# Green–Kubo interface conductance: a wrong time integral and its repair

**The attempt in Section 2 is wrong.** It integrates the power autocorrelation over all times without a factor 1/2 and so doubles the conductance.

## 1. Premises and model

- The dynamics is classical, with Hamiltonian $H=H_1+H_2$. Side 1 is graphene; side 2 is copper together with the interfacial bonds.
- $Q=-dH_1/dt$ is the power crossing the area $A$ from side 1 to side 2.
- The sides have temperatures $T_1=T+\Delta T$ and $T_2=T$. An overbar is an average under this bias; angle brackets are equilibrium averages at $T$.
- The conductance $G$ is defined by $\bar Q=GA\,\Delta T$ in the steady state, to first order in $\Delta T$.
- Stationarity gives $\langle Q\rangle=0$. The autocorrelation $C(t)=\langle Q(t)Q(0)\rangle$ is taken to be integrable.
- The reservoirs are made infinite before the limit $t\to\infty$ is taken.

**Model interface.** There are $n$ independent sites per unit area. At each, a carbon atom of mass $m$ moves normal to the sheet with velocity $v$, positive towards the copper. The other vibrations of the sheet form reservoir 1 and damp this motion at a rate $a$. A spring of stiffness $K$, carrying a compressive force $F$, joins the atom to a semi-infinite elastic copper column along [100], of density $\rho$ and cross-section $1/n$. The column is reservoir 2 and acts as a dashpot of coefficient $\zeta=\sqrt{\rho C_{11}}/n$.

With $x=F/\sqrt K$, $y=\sqrt m\,v$, $\omega=\sqrt{K/m}$ and $b=K/\zeta$, the Langevin equations are

$$\dot x=\omega y-bx+\eta_2,\qquad \dot y=-\omega x-ay+\eta_1. \tag{1}$$

By the fluctuation–dissipation theorem the independent Gaussian white noises $\eta_1$ and $\eta_2$ have correlations $2ak_BT_1\delta(t-t')$ and $2bk_BT_2\delta(t-t')$. The power through one bond is $q=Fv=\omega xy$, and $Q$ is its sum over $nA$ sites.

| Input | Value | Status |
|---|---|---|
| $T$ | 300 K | given |
| $m$ | 12 amu | given |
| $C_{11}$ of copper | 168.3 GPa | compiled value at room temperature (Blaschke) |
| $\rho$ | 9000 kg/m³ | assumed |
| $n$ | 40 nm⁻² | assumed |
| $K$ | 2 N/m | assumed |
| $a$ | 0.1 ps⁻¹ | assumed |

These give $\omega=$ 10.0 ps⁻¹ and $b=$ 2.06 ps⁻¹. The conductances below rest on the assumed parameters and are the model's.

## 2. The wrong attempt

**Step 1.** Prepare the distribution $f\propto\exp(-H_1/k_BT_1-H_2/k_BT_2)$ at $t=0$. To first order,

$$f=f_{\rm eq}\,(1+\epsilon\,\delta H_1),\qquad \epsilon=\frac{\Delta T}{k_BT^2},\qquad \delta H_1=H_1-\langle H_1\rangle .$$

**Step 2.** Average the power at a later time over this initial distribution:

$$\bar Q(t)=\epsilon\,\langle Q(t)\,\delta H_1(0)\rangle. \tag{2}$$

**Step 3.** $H_1(0)$ equals $H_1(t)$ plus the heat that has crossed, $\int Q(t')\,dt'$. The equal-time term drops out, because $\langle Q\,\delta H_1\rangle=-\tfrac12\,d\langle\delta H_1^2\rangle/dt=0$. This leaves $\bar Q(t)=\epsilon\int C(t-t')\,dt'$.

**Step 4 (wrong).** "A steady flow has no beginning and no end, so $t'$ runs over all times":

$$G_{\rm w}=\frac{1}{Ak_BT^2}\int_{-\infty}^{\infty}C(t)\,dt\qquad\text{(wrong)}. \tag{3}$$

**Step 5.** Evaluate $C$ for the model. Put $s=(a+b)/2$, $d=(a-b)/2$ and $\Omega^2=\omega^2-d^2$, which is positive for the inputs above. The propagator of (1) for the pair $(x,y)$ is

$$\Phi(t)=e^{-st}\left[\cos\Omega t\begin{pmatrix}1&0\\0&1\end{pmatrix}+\frac{\sin\Omega t}{\Omega}\begin{pmatrix}d&\omega\\-\omega&-d\end{pmatrix}\right],\qquad t\ge0 .$$

In equilibrium $x$ and $y$ are independent Gaussian variables of variance $k_BT$. Wick's theorem gives $\langle q(t)q(0)\rangle=(\omega k_BT)^2(\Phi_{xx}\Phi_{yy}+\Phi_{xy}\Phi_{yx})$ for $t\ge0$. Stationarity extends this to negative times:

$$C(t)=nA\,(\omega k_BT)^2\,e^{-2s|t|}\,\frac{\omega^2\cos2\Omega t-d^2}{\Omega^2}. \tag{4}$$

With $s^2-d^2=ab$ and $s^2+\Omega^2=ab+\omega^2$, each half of the time axis contributes

$$\int_0^\infty C\,dt=\frac{nA(\omega k_BT)^2}{\Omega^2}\left[\frac{\omega^2s}{2(s^2+\Omega^2)}-\frac{d^2}{2s}\right]=\frac{nA(\omega k_BT)^2\,ab}{(a+b)(ab+\omega^2)}. \tag{5}$$

Equation (3) then yields

$$G_{\rm w}=\frac{2nk_B\,\omega^2ab}{(a+b)(ab+\omega^2)}\qquad\text{(wrong)},$$

or 105 MW/(m² K).

## 3. The symptom

Define the kinetic temperature of the carbon atom by $k_B\theta=\overline{y^2}$. In the steady state the power leaving through the bond equals the net power supplied by reservoir 1. From (1),

$$\bar q=ak_B(T_1-\theta),\qquad\text{so}\qquad \theta=T_1-\frac{G\,\Delta T}{nak_B}. \tag{6}$$

Equations (1) are linear and the noises are independent, so $\theta$ is a sum of $T_1$ and $T_2$ with non-negative weights. The weights add to one, because $T_1=T_2$ is equilibrium. For $\Delta T>0$ it follows that $T_2\le\theta\le T_1$, and (6) sets a ceiling:

$$G\le nak_B. \tag{7}$$

The ceiling is 55.2 MW/(m² K), and $G_{\rm w}$ is 1.90 times as large.

Take $\Delta T=$ 1 K. Inserting $G_{\rm w}$ in (6) gives $\theta=$ 299.10 K, below the copper temperature of 300 K. The carbon atoms would be colder than both reservoirs while passing heat steadily into the copper, with no work supplied. This contradicts the second law.

## 4. The faulty line

The fault is Step 4, equation (3). The heat in Step 3 crossed between the preparation at time $0$ and the observation at time $t$. Hence $0\le t'\le t$, and the lag $u=t-t'$ lies between $0$ and $t$.

Letting $t$ grow moves the upper limit of the lag to infinity and leaves the lower limit at zero. Negative lags mean $t'>t$: they count heat that crosses after the observation, which is no part of $H_1(0)-H_1(t)$.

## 5. The mended derivation

Keep Steps 1 and 2, and write the energy balance with its limits:

$$H_1(0)=H_1(t)+\int_0^tQ(t')\,dt' .$$

Insert this in (2). The equal-time term vanishes as before, so

$$\bar Q(t)=\epsilon\int_0^tC(t-t')\,dt'=\frac{\Delta T}{k_BT^2}\int_0^tC(u)\,du .$$

Make the reservoirs infinite, let $t\to\infty$, and divide by $A\,\Delta T$. For classical dynamics in linear response,

$$\boxed{G=\frac{1}{Ak_BT^2}\int_0^\infty\langle Q(t)Q(0)\rangle\,dt} \tag{8}$$

Classical variables commute and equilibrium is stationary, so $C(-t)=\langle Q(0)Q(t)\rangle=C(t)$. The two-sided form of (8) therefore carries a factor 1/2:

$$G=\frac{1}{2Ak_BT^2}\int_{-\infty}^{\infty}C(t)\,dt. \tag{9}$$

For the model, (5) and (8) give

$$G=nk_B\,\frac{ab}{a+b}\,\frac{\omega^2}{ab+\omega^2}. \tag{10}$$

This obeys (7), since $b/(a+b)$ and $\omega^2/(ab+\omega^2)$ are both less than one.

The plot below shows $G$, $G_{\rm w}$ and the ceiling (7) against the damping rate $a$, at fixed $n=$ 40 nm⁻², $\omega=$ 10.0 ps⁻¹ and $b=$ 2.06 ps⁻¹. The mended conductance approaches the ceiling from below at weak damping, whereas $G_{\rm w}$ exceeds it for all $a$ below 1.9 ps⁻¹, including the assumed 0.1 ps⁻¹. At stronger damping $G_{\rm w}$ is still twice too large, but the ceiling no longer exposes the error.

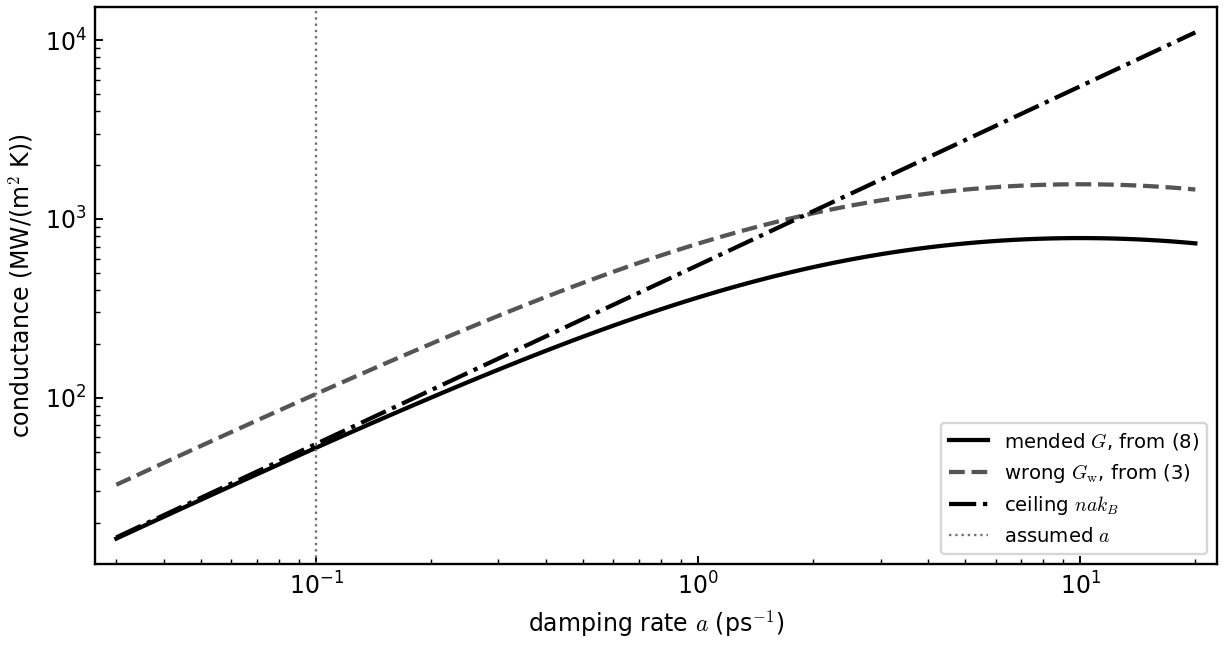

**Direct check.** Under bias, the steady-state equations for the second moments of (1) are

$$\overline{y^2}=k_BT_1-\frac{\bar q}{a},\qquad \overline{x^2}=k_BT_2+\frac{\bar q}{b},\qquad \omega^2\left(\overline{y^2}-\overline{x^2}\right)=(a+b)\,\bar q .$$

Substituting the first two in the third gives

$$\omega^2k_B\Delta T=(a+b)\left(1+\frac{\omega^2}{ab}\right)\bar q .$$

Thus $n\bar q/\Delta T$ reproduces (10) without any time integral. In this model the flux is proportional to $\Delta T$ at any bias.

## 6. Size of the error

Comparison of (3) with (9) gives $G_{\rm w}=2G$ for any interface that meets the premises, whatever its parameters. The boundary resistance $1/G$ is halved, and so is the temperature jump at a fixed heat flux.

For the graphene–copper model with the copper at 300 K:

| Quantity | Wrong, from (3) | Mended, from (8) |
|---|---|---|
| Conductance, MW/(m² K) | 105 | 52.6 |
| Boundary resistance, m² K/W | 9.51 × 10⁻⁹ | 1.90 × 10⁻⁸ |
| Conductance divided by the ceiling (7) | 1.90 | 0.952 |
| $\theta$ at a bias of 1 K, in K | 299.10 | 300.05 |
| Temperature jump at a flux of 10 kW/cm², in K | 0.95 | 1.90 |

At this flux the slip underestimates the temperature of the graphene reservoir by 0.95 K.